## Appendix: Pad diameters for the widest placement tolerance in hybrid bonding

### Conventions and result

Two wafers carry round, flat metal pads on identical square lattices of pitch $p$. Pads on wafer 1 have diameter $d_1$, and pads on wafer 2 have diameter $d_2$. The wafers are bonded face to face with a rigid in-plane offset $\mathbf u$, without rotation or scale error. All distances are measured in the bonding plane, and

$$0<g<p,\qquad 0<d_2\le p-g,\qquad d_2\le d_1<p .$$

Two conditions are imposed on each small pad:

- **Landing:** its whole area lies on the facing large pad.
- **Isolation:** a dielectric gap of at least $g$ separates it from every other large pad.

The tolerance $T$ is the largest radius such that every offset with $|\mathbf u|\le T$, in any direction, meets both conditions. The general statement is

$$d_1^{*}=p-g,\qquad T^{*}=\frac{p-g-d_2}{2}. \tag{1}$$

Three pads on a line are enough to obtain it.

### The three-pad model

Place two large pads with centres at $0$ and $p$ on the $x$ axis. One small pad belongs to the large pad at $0$, and its centre is at $x$, with $|x|\le R$.

The point of the small pad farthest from the origin is at distance $|x|+d_2/2$. Landing requires this distance to be at most $d_1/2$, so

$$R\le A,\qquad A=\frac{d_1-d_2}{2}. \tag{2}$$

Since $d_1<p$, a landed small pad has $|x|<p/2$, and its centre is at distance $p-x$ from the neighbouring large pad's centre. The gap between the two rims is this distance minus both radii. It is smallest at $x=R$, where isolation requires

$$p-R-\frac{d_1+d_2}{2}\ge g .$$

Hence

$$R\le B,\qquad B=p-g-\frac{d_1+d_2}{2}. \tag{3}$$

Enlarging $d_1$ raises the landing limit $A$ and lowers the isolation limit $B$ by the same amount. Their sum and difference are

$$A+B=p-g-d_2,\qquad A-B=d_1-(p-g).$$

The smaller of two numbers is half their sum minus half the absolute value of their difference. The tolerance of the model is therefore

$$T(d_1)=\min(A,B)=\frac{p-g-d_2}{2}-\frac{|d_1-(p-g)|}{2}. \tag{4}$$

A negative value means that even perfect alignment violates isolation. The first term does not contain $d_1$, and the second vanishes at $d_1=p-g$ alone. This gives the unique optimum in (1). A diameter error of either sign costs half its magnitude in tolerance.

### Numbers

Take a pitch of 1000 nm, a minimum gap of 250 nm and a small pad of 400 nm. Equation (1) gives a large pad of 750 nm and a tolerance of 175 nm. The table compares this design with large pads that are 100 nm smaller and 100 nm larger.

| $d_1$ (nm) | Landing limit $A$ (nm) | Isolation limit $B$ (nm) | Tolerance $T$ (nm) |
|---:|---:|---:|---:|
| 650 | 125 | 225 | 125 |
| 750 | 175 | 175 | 175 |
| 850 | 225 | 125 | 125 |

In the first row landing sets the tolerance. In the last row isolation sets it. At the optimum both limits are reached together: the small pad touches the inside of its own large pad's rim, while its gap to the neighbour is exactly $g$.

The landing limit $A$ is compared with the isolation limit $B$ as the large pad's diameter $d_1$ varies, at a fixed pitch of 1000 nm, minimum gap of 250 nm and small pad of 400 nm. The lower of the two lines is the tolerance $T$, which is largest where they cross, at $d_1^{*}=$ 750 nm.

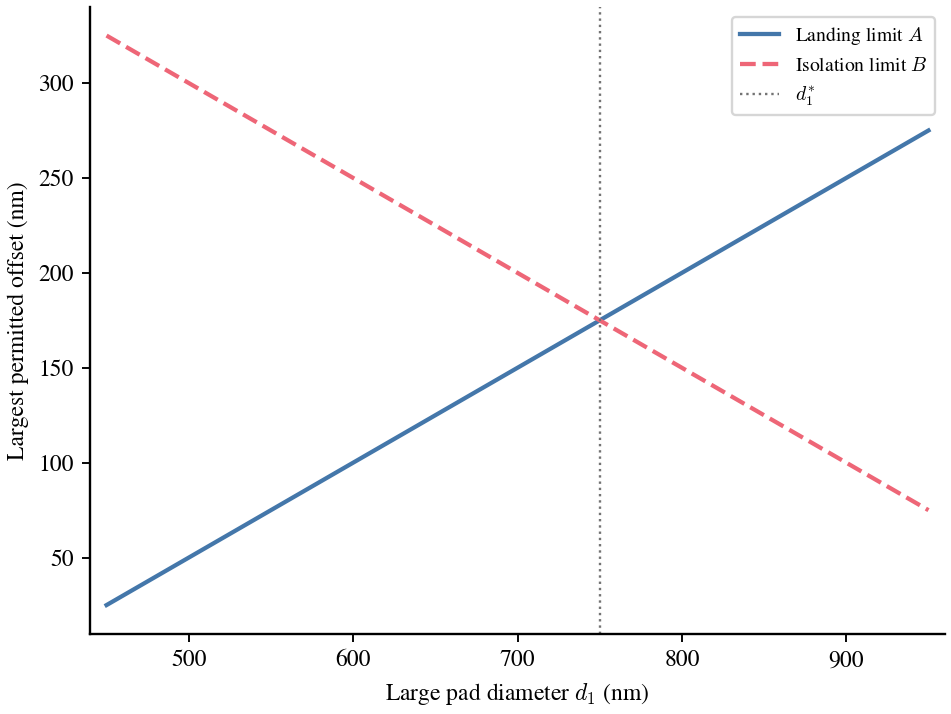

### Comparison with the full square lattice

The model contains one neighbour and one line of offsets. The lattice has more neighbours and all directions, so it must be shown that these do not reduce the tolerance.

Let $\mathbf a$ be any nonzero lattice vector. Then $|\mathbf a|\ge p$, and the triangle inequality gives

$$|\mathbf a-\mathbf u|\ge |\mathbf a|-|\mathbf u|\ge p-|\mathbf u| .$$

The gap to the large pad at $\mathbf a$ is consequently at least

$$p-|\mathbf u|-\frac{d_1+d_2}{2},$$

which is no smaller than $g$ whenever $|\mathbf u|\le B$. The landing condition depends on $|\mathbf u|$ alone and is met whenever $|\mathbf u|\le A$. Every offset with $|\mathbf u|\le\min(A,B)$ is therefore allowed on the lattice.

Conversely, the three pads of the model are part of the lattice. An offset along the $x$ axis that violates a condition in the model also violates it on the lattice. The two tolerances thus coincide for every permitted $d_1$, and (4) holds for the full lattice as well.

### Why the tolerance refers to every direction

A single favourable direction can allow a larger offset than $T^*$. Consider $\mathbf u=r(1,1)/\sqrt2$ with $0<r<p/\sqrt2$. The squared distance from the small pad's centre to the site $(mp,np)$ is

$$r^2+p\left[m(mp-\sqrt2\,r)+n(np-\sqrt2\,r)\right].$$

Because $\sqrt2\,r<p$, each term in the bracket is zero for a zero integer and at least $p-\sqrt2\,r>0$ for a nonzero integer. The nearest neighbours are therefore at $(p,0)$ and $(0,p)$, both at distance $\sqrt{p^2-\sqrt2\,pr+r^2}$. Write $c=g+(d_1+d_2)/2$ for the smallest permitted centre distance. For $p/\sqrt2\le c\le p$, setting the two distances equal and taking the smaller root gives the diagonal isolation limit

$$r_{\mathrm d}=\frac{p}{\sqrt2}-\sqrt{c^2-\frac{p^2}{2}}. \tag{5}$$

For the large pad of 850 nm this limit is 192 nm. It lies below the landing limit of 225 nm, so this diagonal offset is allowed, and it exceeds $T^*=$ 175 nm. Along the $x$ axis, however, the same design tolerates 125 nm. Equation (1) maximises the radius that is safe for an unknown direction.

### Gaps within each wafer

The derivation imposed $g$ between pads on opposite wafers. At the optimum, neighbouring large pads are separated by $p-d_1^*=g$, and neighbouring small pads by $p-d_2\ge g$. The design therefore also satisfies the same minimum gap within each wafer.

If that rule is imposed from the start, it excludes $d_1>p-g$. On the remaining range, (4) increases with $d_1$ up to $p-g$, so the optimum is unchanged.

### Consequences for design

Full landing keeps the geometric contact area equal to the small pad's area, $S=\pi d_2^2/4$, for every offset within the tolerance. Eliminating $d_2$ with (1) gives

$$S=\frac{\pi}{4}\,(p-g-2T^*)^2 . \tag{6}$$

For the stated dimensions $S$ is 1.26 × 10⁵ nm². At fixed pitch and gap, a larger tolerance is bought with a smaller contact area.

If a tolerance $T^*$ is required at fixed $g$ and $d_2$, the smallest pitch is

$$p_{\min}=g+d_2+2T^* .$$

A requirement of 200 nm with the same gap and small pad thus needs a pitch of 1050 nm and a large pad of 800 nm. The large pad must grow with the pitch: if it stayed at 750 nm, the landing limit (2) would remain 175 nm and the wider pitch would add no tolerance.